CRITICAL GROWTH SPEED FOR SURFACE COMPOSITION MODULATION

Result to be derived

A mobile surface layer of thickness h lies inside the spinodal, f″ < 0, and is renewed by deposition at speed v. A small lateral composition modulation can grow if and only if

  v < v_c = h M f″² / (8κ).

As v is lowered through v_c, growth starts at the wavelength

  λ₀ = 4π √(κ/|f″|).

1. System, premises, conventions

The system is a model of InGaN growing under a metal-rich surface. The group-III sites carry In or Ga, and c is the fraction of these sites occupied by In.

P1. Geometry. The surface is flat. The top part of the crystal, of constant thickness h, is mobile. The crystal beneath it is frozen. Lateral position is r = (x, y), and ∇ acts on x and y.

P2. Depth. Within the mobile layer c does not vary with depth, so c = c(r, t).

P3. Sites. The density n of group-III sites is constant and independent of c. All of these sites are filled.

P4. Supply. The metal above the layer passes group-III atoms into it with a uniform In fraction c₀ and takes none back. The metal is not counted in h. The crystal thickens at the uniform speed v > 0.

P5. Free energy. The layer has the free energy

  F = h ∫ [ f(c) + κ|∇c|² ] dA,  κ > 0 constant.  (1)

Here f is an energy per volume and κ an energy per length. There is no factor ½ in front of κ. Elastic energy and any gradient energy between the layer and the frozen crystal are left out of F.

P6. Transport. Atoms exchange laterally within the layer, with the current

  j = −M ∇μ,  μ = (1/h) δF/δc,  M(c) > 0.  (2)

Since c is a pure number, j has the dimension of a velocity. μ is an energy per volume, so M has the unit m⁵/(J s).

P7. Lateral boundaries. All fields are periodic in x and y with period L. Then L → ∞, so that wavenumbers become continuous.

P8. Small modulation. c = c₀ + u with u small, and terms of second order in u are dropped. f and M are smooth near c₀. Below, f″ and M without argument are values at c₀.

2. Balance of the layer

Take a column of the mobile layer above a fixed area element dA. It holds h c dA of In, measured as site fraction times volume. Three processes change this amount.

 – Deposition adds v c₀ dA per time (P4).
 – Burial removes v c dA per time. The layer keeps its thickness, so its lower boundary rises at speed v, and the material it leaves behind has the layer's composition c (P1, P2).
 – Lateral exchange adds −h ∇·j dA per time.

The sum is

  h ∂c/∂t = −h ∇·j + v c₀ − v c.

Division by h and use of (2) give

  ∂c/∂t = ∇·(M ∇μ) − (v/h)(c − c₀).  (3)

The last term is the renewal term. It pulls the composition back to that of the supply at the rate v/h.

3. The potential μ

Change c by a small periodic function δc. To first order, (1) changes by

  δF = h ∫ [ f′(c) δc + 2κ ∇c·∇δc ] dA.

The product rule gives

  ∇c·∇δc = ∇·(δc ∇c) − δc ∇²c.

The divergence integrates to zero over a periodic cell. Hence

  δF = h ∫ [ f′(c) − 2κ∇²c ] δc dA,

and, by the definition in (2),

  μ = f′(c) − 2κ∇²c.  (4)

The sign in (2) is the dissipative one. For v = 0,

  dF/dt = h ∫ μ ∂c/∂t dA = h ∫ μ ∇·(M∇μ) dA = −h ∫ M|∇μ|² dA ≤ 0,

where the last equality is again an integration by parts over the periodic cell.

4. Linear equation

Insert c = c₀ + u into (4):

  μ = f′(c₀) + f″u − 2κ∇²u + O(u²).

The first term is constant, so ∇μ is already of first order in u. In the product M(c)∇μ the variation of M therefore contributes at second order, and M may be taken at c₀. Equation (3) becomes

  ∂u/∂t = M f″ ∇²u − 2Mκ ∇⁴u − (v/h) u.  (5)

All coefficients are constant, so the Fourier components of u evolve independently. Take one of them:

  u = A exp(σt) cos(q·r),  q = |q|.

On it ∇² gives −q² and ∇⁴ gives +q⁴. Thus

  σ(q) = −M f″ q² − 2Mκ q⁴ − v/h.  (6)

If f″ ≥ 0, then σ ≤ −v/h < 0 for every q, and no modulation grows. From here on f″ < 0, with g = |f″| = −f″:

  σ(q) = M q² (g − 2κq²) − v/h.  (7)

The first part is the rate of spinodal amplification. The factor q² comes from transport over the distance between rich and poor regions. The term −2κq² is the cost of gradients. At q = 0 the rate is −v/h, so an error in the mean composition decays by renewal.

5. Threshold and first wavelength

Complete the square in q²:

  M q²(g − 2κq²) = M g²/(8κ) − 2Mκ [ q² − g/(4κ) ]².  (8)

Check by expansion. The square contributes −2Mκq⁴ + M g q² − M g²/(8κ), and the constant in front cancels the last term.

Define

  q₀² = g/(4κ),  v_c = h M g²/(8κ).

Then (7) reads

  σ(q) = (v_c − v)/h − 2Mκ (q² − q₀²)².  (9)

The second term is never positive and vanishes at q = q₀. Three cases follow.

 – v > v_c: σ(q) < 0 for every q. Every modulation decays.
 – v = v_c: σ(q₀) = 0, and σ(q) < 0 for every other q. The mode q₀ is marginal.
 – v < v_c: σ(q₀) > 0. Modulations at and around q₀ grow.

Growth is therefore possible if and only if

  v < v_c = h M f″²/(8κ).  (10)

The mode that reaches σ = 0 first as v is lowered has the wavelength

  λ₀ = 2π/q₀ = 2π √(4κ/g) = 4π √(κ/|f″|).  (11)

Dimensions: M f″²/κ has the unit [m⁵/(J s)]·[J²/m⁶]/[J/m] = s⁻¹, and multiplication by h gives a speed. κ/|f″| has the unit (J/m)/(J/m³) = m², and its root is a length.

Two consequences of (9):

 – The renewal rate v/h is the same for all q. Deposition lowers the whole curve σ(q) without shifting its maximum, so λ₀ is also the fastest-growing wavelength at every v < v_c.
 – σ depends on the magnitude of q alone. The linear theory selects a wavelength and no lateral direction.

6. Growing band below threshold

From the definitions, v_c/h = 2Mκq₀⁴. With (9), the condition σ(q) > 0 becomes

  (q²/q₀² − 1)² < 1 − v/v_c.

For v < v_c put ρ = √(1 − v/v_c). Since v > 0, ρ lies between 0 and 1, and the growing modes satisfy

  1 − ρ < q²/q₀² < 1 + ρ.

In terms of wavelength,

  λ₀/√(1 + ρ) < λ < λ₀/√(1 − ρ).  (12)

For v → v_c the band closes onto λ₀. For v → 0 it opens to 0 < q² < 2q₀² = g/(2κ), which is the range where (7) without renewal is positive.

7. What the frozen crystal records

Let z be the height in the frozen crystal, measured from the slice buried at t = 0. The slice at z is buried at t = z/v and keeps the composition the layer has at that moment. For the mode q₀ the recorded amplitude is therefore

  A(z) = A(0) exp[σ(q₀) z/v] = A(0) exp[ (v_c/v − 1) z/h ].  (13)

Below threshold the amplitude rises by a factor e over the grown thickness

  ℓ = h/(v_c/v − 1).  (14)

Equation (13) holds as long as the modulation stays small in the sense of P8.

8. Closing the model: f″ and M for a regular solution

Take random mixing on the group-III sites with an interaction energy ε per site:

  f = n { k_B T [c ln c + (1 − c) ln(1 − c)] + ε c(1 − c) }.

The first derivative is

  f′ = n { k_B T ln[c/(1 − c)] + ε(1 − 2c) }.

The second derivative at c₀ is

  f″ = n { k_B T/[c₀(1 − c₀)] − 2ε }.  (15)

So f″ < 0 requires k_B T < 2ε c₀(1 − c₀).

Express the mobility through a diffusion coefficient D₀. It is defined as the interdiffusion coefficient the layer would have with the same M but ε = 0. In that case (5) gives D₀ = M n k_B T/[c₀(1 − c₀)] for the coefficient of ∇²u, hence

  M = D₀ c₀(1 − c₀)/(n k_B T).  (16)

Put s = 2ε c₀(1 − c₀)/(k_B T). Then f″ = n k_B T (1 − s)/[c₀(1 − c₀)]. Inserting this and (16) into (10) yields

  v_c = h D₀ n k_B T (s − 1)² / [8κ c₀(1 − c₀)],  s > 1.  (17)

At fixed D₀, T, c₀, n, h and κ, the critical speed vanishes quadratically as s → 1, that is, at the edge of the spinodal.

9. Numerical illustration: model InGaN layer under metal

Conditions set for the exercise:

 – temperature T = 900 K
 – In fraction of the supply c₀ = 0.3
 – two growth speeds, 0.1 nm/s and 0.3 nm/s

Assumed parameters of the model:

 – mobile thickness h = 0.5 nm (assumed)
 – site density n = 4 × 10²² cm⁻³ (assumed)
 – interaction energy ε = 0.25 eV per site (assumed)
 – gradient coefficient κ = 10⁻¹⁰ J/m (assumed)
 – diffusion coefficient D₀ = 10⁻¹⁴ cm²/s (assumed)

The numbers below belong to this model. They are not measured properties of InGaN.

Step 1. Spinodal condition. k_B T = 77.6 meV, and 2ε c₀(1 − c₀) = 105 meV. The first is smaller, so f″ < 0.

Step 2. Curvature from (15): f″ = −8.38 × 10⁸ J/m³.

Step 3. Mobility from (16): M = 4.23 × 10⁻²⁸ m⁵/(J s).

Step 4. Largest spinodal amplification rate: M f″²/(8κ) = 0.370 s⁻¹.

Step 5. Critical speed from (10): v_c = 0.185 nm/s.

Step 6. First wavelength from (11): λ₀ = 4.34 nm.

Step 7. Growth at 0.1 nm/s. This speed is below v_c. The renewal rate is v/h = 0.200 s⁻¹, and the net rate at λ₀ is σ = 0.170 s⁻¹. By (12), wavelengths between 3.35 nm and 7.66 nm grow. By (14), the amplitude recorded at λ₀ rises by a factor e per ℓ = 0.587 nm of grown crystal.

Step 8. Growth at 0.3 nm/s. This speed is above v_c. The renewal rate is v/h = 0.600 s⁻¹, and the net rate at λ₀ is σ = −0.230 s⁻¹. Since λ₀ has the largest rate of all wavelengths, every small modulation decays.

The net rate σ(q) from (7) is plotted against the wavenumber q for the two growth speeds and for v_c, with T = 900 K, c₀ = 0.3 and the assumed parameters above held fixed. A higher speed lowers the whole curve and leaves its maximum at q₀ = 1.45 nm⁻¹. At 0.1 nm/s the rate is positive in a band around q₀, at v_c it only touches zero there, and at 0.3 nm/s it is negative throughout.

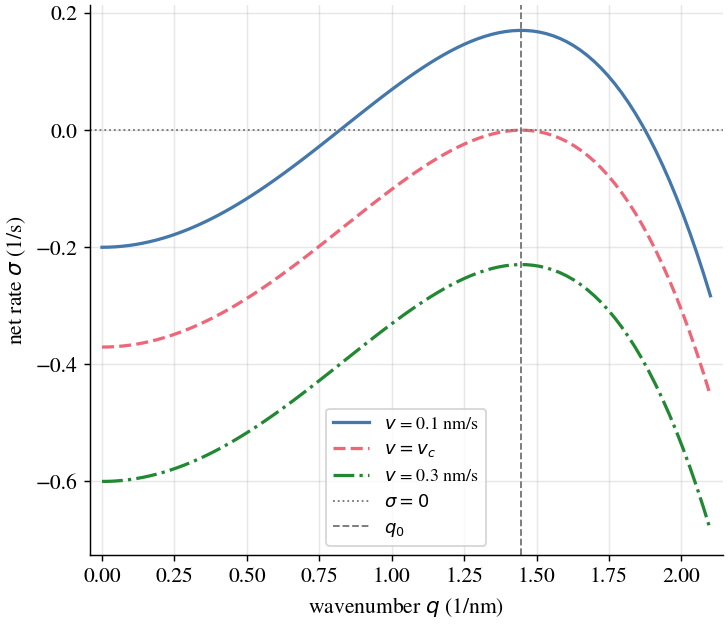

For this model layer the change from growing to decaying modulation lies at v_c = 0.185 nm/s, with λ₀ = 4.34 nm as the first wavelength to grow.